\section*{Minimum NF$_3$ use and minimum clean time for a titanium nitride deposit}

A chamber clean converts a solid deposit into volatile fluorides. Counting fluorine atoms gives a lower bound on the NF$_3$ that the clean consumes, and dividing by the gas flow gives a lower bound on its duration. For a deposit of area $A$, thickness $h$, density $\rho$ and molar formula mass $M$, whose removal takes $z$ fluorine atoms per formula unit, the two bounds are
\begin{equation}
n_{\min}=\frac{z\rho hA}{3M},\qquad
t_{\min}=\frac{z\rho hA}{3MQ},
\label{eq:claim}
\end{equation}
where $Q$ is the constant molar flow of NF$_3$. The derivation below proves both, and a simple reactor model then shows that neither can be raised on the same premises.

\subsection*{Premises and conventions}

Amounts are in moles. An amount of fluorine counts fluorine atoms, so one mole of F$_2$ counts as two moles of fluorine and one mole of NF$_3$ as three. Time starts at $t=0$, when the NF$_3$ flow is opened, and the clean ends at $t=t_c$. The premises are:

\begin{enumerate}
\item The deposit has one chemical formula, with molar mass $M$. Its density $\rho$ is its total mass divided by its total volume. Its thickness $h$ is its total volume divided by the coated area $A$.
\item At $t=0$ the gas, the walls and the deposit contain no fluorine. From then on, NF$_3$ is the sole source of fluorine.
\item At $t=t_c$ the whole deposit has been converted into volatile products that hold at least $z$ fluorine atoms per formula unit of deposit.
\item Gas that crosses the chamber outlet does not return. It is counted in the chemical form in which it crosses.
\end{enumerate}

For titanium nitride, TiN, the third premise means that every titanium atom ends in a TiF$_4$ molecule, either in the chamber gas or past the outlet. One formula unit holds one titanium atom, and one TiF$_4$ molecule holds four fluorine atoms, so $z=4$.

\subsection*{Step 1: the amount of deposit}

By the definition of $h$, the volume of the deposit is $hA$, even if the thickness varies from place to place. By the definition of $\rho$, its mass is $\rho hA$. Division by the molar mass gives the number of moles of formula units:
\begin{equation}
n_d=\frac{\rho hA}{M}.
\label{eq:nd}
\end{equation}

\subsection*{Step 2: the fluorine balance}

Let $n_N$ be the amount of NF$_3$ admitted between $t=0$ and $t=t_c$. Each molecule brings three fluorine atoms, so the fluorine admitted is $3n_N$. Chemical reactions conserve atoms, and there was no fluorine at the start. Every admitted fluorine atom therefore belongs to one of two groups at $t_c$:

\begin{itemize}
\item the $z$ atoms per formula unit that the removal of the deposit requires, in total $zn_d$;
\item all other fluorine, in total $n_u$. This group holds unreacted NF$_3$, free F, F$_2$, fluorine bound to the walls, and any fluorine in the products beyond $z$ per formula unit.
\end{itemize}

The balance is
\begin{equation}
3n_N=zn_d+n_u .
\label{eq:balance}
\end{equation}
An amount of atoms cannot be negative, so $n_u\ge 0$. Dropping $n_u$ from the right-hand side cannot increase that side, and hence
\begin{equation}
n_N\ge\frac{zn_d}{3}=\frac{z\rho hA}{3M}=n_{\min}.
\label{eq:nbound}
\end{equation}
This is the bound on NF$_3$ use. Equality holds if and only if $n_u=0$, which means that every admitted fluorine atom ends in the required product.

For TiN the case of equality corresponds to a balanced reaction. Let one TiN react with $a$ NF$_3$ to give one TiF$_4$ and $c$ N$_2$. The fluorine count requires $3a=4$, so $a=4/3$. The nitrogen count requires $1+a=2c$, so $c=7/6$. The reaction is
\begin{equation}
\mathrm{TiN}+\tfrac43\,\mathrm{NF_3}\longrightarrow
\mathrm{TiF_4}+\tfrac76\,\mathrm{N_2}.
\label{eq:reaction}
\end{equation}
The inequality itself does not require all nitrogen to leave as N$_2$. If some nitrogen leaves bound to fluorine, that fluorine belongs to $n_u$, and \eqref{eq:nbound} still holds.

\subsection*{Step 3: from amount to time}

The amount admitted is the time integral of the molar flow. For constant flow,
\begin{equation}
n_N=\int_0^{t_c}Q\,dt=Qt_c .
\label{eq:flow}
\end{equation}
Insertion into \eqref{eq:nbound} and division by the positive flow $Q$ give
\begin{equation}
t_c\ge\frac{z\rho hA}{3MQ}=t_{\min},
\label{eq:tbound}
\end{equation}
which completes the proof of \eqref{eq:claim}.

If the flow varies but never exceeds $Q_{\max}$, the integral in \eqref{eq:flow} is at most $Q_{\max}t_c$. The same argument then gives $t_c\ge n_{\min}/Q_{\max}$. Doubling a constant flow halves $t_{\min}$ and leaves $n_{\min}$ unchanged.

\subsection*{Step 4: the fluorine that is not used}

The balance also fixes the surplus. With $n_N=Qt_c$ and $zn_d=3Qt_{\min}$, equation \eqref{eq:balance} becomes
\begin{equation}
n_u=3Q\,(t_c-t_{\min}).
\label{eq:surplus}
\end{equation}
Each second by which the clean exceeds $t_{\min}$ thus adds the fluorine content of one second of NF$_3$ flow to the surplus. The fraction of admitted fluorine that does the required work is
\begin{equation}
u=\frac{zn_d}{3n_N}=\frac{t_{\min}}{t_c}\le 1 .
\label{eq:util}
\end{equation}
A known overall utilisation $u$ therefore converts the bound into the clean time, $t_c=t_{\min}/u$.

\subsection*{Step 5: a reactor model that approaches the bound}

A lower bound is the best one possible if some process allowed by the premises comes as close to it as desired. The following model supplies such a process. It assumes that:

\begin{itemize}
\item NF$_3$ is fully split before it enters the chamber, so that free fluorine atoms enter at the rate $3Q$, and its nitrogen leaves as N$_2$;
\item the chamber is well mixed and holds an amount $x(t)$ of free fluorine, with $x(0)=0$;
\item the pump removes free fluorine at the rate $k_px$, and the deposit consumes it at the rate $k_cx$, with constant $k_p\ge0$ and $k_c>0$;
\item consumed fluorine leaves the surface at once in the required product, with $z$ atoms per formula unit, and no other reaction takes up fluorine;
\item the deposit is uniform and is removed evenly, so that the whole area stays covered until the end.
\end{itemize}

The amount of free fluorine obeys
\begin{equation}
\frac{dx}{dt}=3Q-(k_p+k_c)\,x .
\label{eq:ode}
\end{equation}
Define the response time $\tau$ and the steady utilisation $\eta$ by
\begin{equation}
\tau=\frac{1}{k_p+k_c},\qquad
\eta=\frac{k_c}{k_p+k_c}=k_c\tau .
\label{eq:defs}
\end{equation}
Multiplying \eqref{eq:ode} by $e^{t/\tau}$ turns it into
\begin{equation}
\frac{d}{dt}\left(x\,e^{t/\tau}\right)=3Q\,e^{t/\tau}.
\end{equation}
Integration from $0$ to $t$ with $x(0)=0$ gives $x\,e^{t/\tau}=3Q\tau\,(e^{t/\tau}-1)$, and therefore
\begin{equation}
x(t)=3Q\tau\left(1-e^{-t/\tau}\right).
\label{eq:x}
\end{equation}
The fluorine consumed by the deposit up to time $t$ is
\begin{equation}
B(t)=\int_0^t k_c\,x(t')\,dt'
=3Q\eta\left[t-\tau\left(1-e^{-t/\tau}\right)\right].
\label{eq:B}
\end{equation}
The clean ends when $B(t_c)=zn_d=3Qt_{\min}$. Division by $3Q\eta$ gives
\begin{equation}
t_c=\frac{t_{\min}}{\eta}+\tau\left(1-e^{-t_c/\tau}\right).
\label{eq:tc}
\end{equation}
This equation has one solution: $B$ starts at zero, increases strictly for $t>0$ because $x>0$ there, and grows without limit.

For $t_c>0$ the bracket in \eqref{eq:tc} lies between 0 and 1, so
\begin{equation}
\frac{t_{\min}}{\eta}<t_c<\frac{t_{\min}}{\eta}+\tau .
\label{eq:sandwich}
\end{equation}
Since $\eta\le1$, the left inequality gives $t_c>t_{\min}$, in agreement with \eqref{eq:tbound}. The two contributions to the excess have separate origins. The factor $1/\eta$ accounts for fluorine pumped away at the steady level, and the term with $\tau$ accounts for the initial filling of the chamber with fluorine.

Now let the pump remove no free fluorine, $k_p=0$. Then $\eta=1$ and $\tau=1/k_c$, and \eqref{eq:sandwich} reads
\begin{equation}
t_{\min}<t_c<t_{\min}+\frac{1}{k_c}.
\label{eq:sharp}
\end{equation}
As $k_c$ grows without limit, $t_c$ tends to $t_{\min}$. Any larger value proposed as a lower bound would be violated by this model at sufficiently large $k_c$. Hence $t_{\min}$ is the greatest lower bound that follows from the premises. Because $n_N=Qt_c$, the same holds for $n_{\min}$.

\subsection*{Numerical illustration: a titanium nitride film in an ALD chamber}

Consider a model TiN film with an assumed density of 5 g/cm$^3$. It covers 2 m$^2$ of chamber surface with a thickness of 1000 nm, and all its titanium leaves as TiF$_4$, so $z=4$. The atomic masses are 47.867 amu for Ti, 14.007 amu for N and 18.998 amu for F.

\textbf{Deposit.} The film mass is $\rho hA=$ 10 g. The molar mass is $M=$ 61.87 g/mol, and \eqref{eq:nd} gives $n_d=$ 0.162 mol.

\textbf{NF$_3$ requirement.} Equation \eqref{eq:nbound} gives $n_{\min}=4n_d/3=$ 0.215 mol. This amount of NF$_3$ has a mass of 15.3 g.

\textbf{Flow.} The flow controller admits 500 cm$^3$ of NF$_3$ every 60 s. By convention this volume refers to an ideal gas at $T_0=$ 273.15 K and $p_0=1$ atm. For a volume $V_s$ admitted in a time $\Delta t$, the ideal gas law gives
\begin{equation}
Q=\frac{p_0V_s}{RT_0\,\Delta t},
\end{equation}
which is 0.372 mmol/s.

\textbf{Minimum clean time.} Equation \eqref{eq:tbound} gives $t_{\min}=n_{\min}/Q=$ 580 s. On the stated premises, no choice of plasma power, pressure or temperature can clear this model film sooner at this flow.

\textbf{Clean time in the reactor model.} Take the assumed rate constants $k_c=$ 0.6 s$^{-1}$ and $k_p=$ 0.2 s$^{-1}$. Then $\eta=$ 0.750 and $\tau=$ 1.25 s, and the solution of \eqref{eq:tc} is $t_c=$ 774 s. The NF$_3$ admitted is $Qt_c=$ 0.288 mol, and the overall utilisation is $t_{\min}/t_c=$ 0.749. By \eqref{eq:surplus}, the surplus is 0.217 mol of fluorine atoms, which in this model is free fluorine that was pumped out or is still in the chamber at the end of the clean.

The clean time falls towards $t_{\min}$ as $k_c$ grows, for each of the three pump constants $k_p$ in the figure. The curves show the solution $t_c$ of \eqref{eq:tc} against $k_c$ for the same film, 1000 nm thick, and the same NF$_3$ flow of 0.372 mmol/s. At a given $k_c$, a larger $k_p$ lengthens the clean, because more free fluorine is pumped away unused.

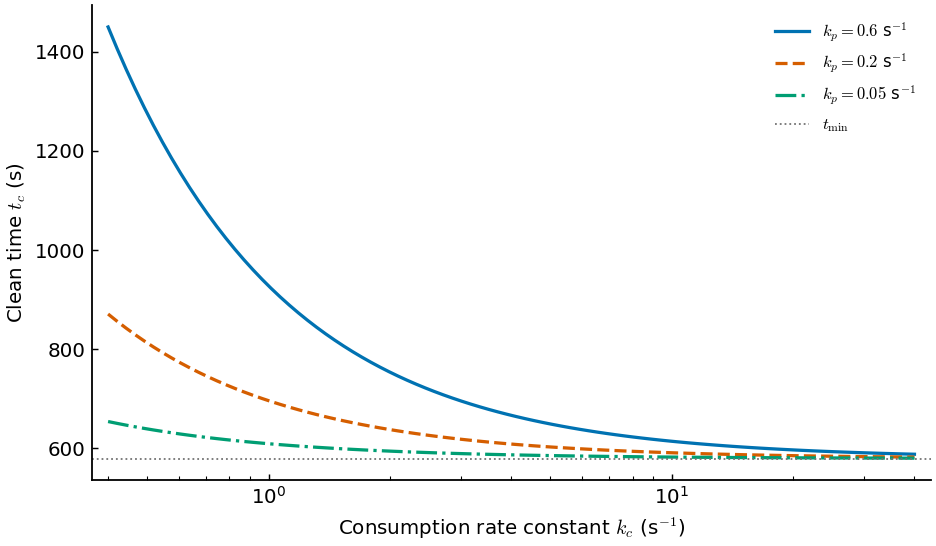

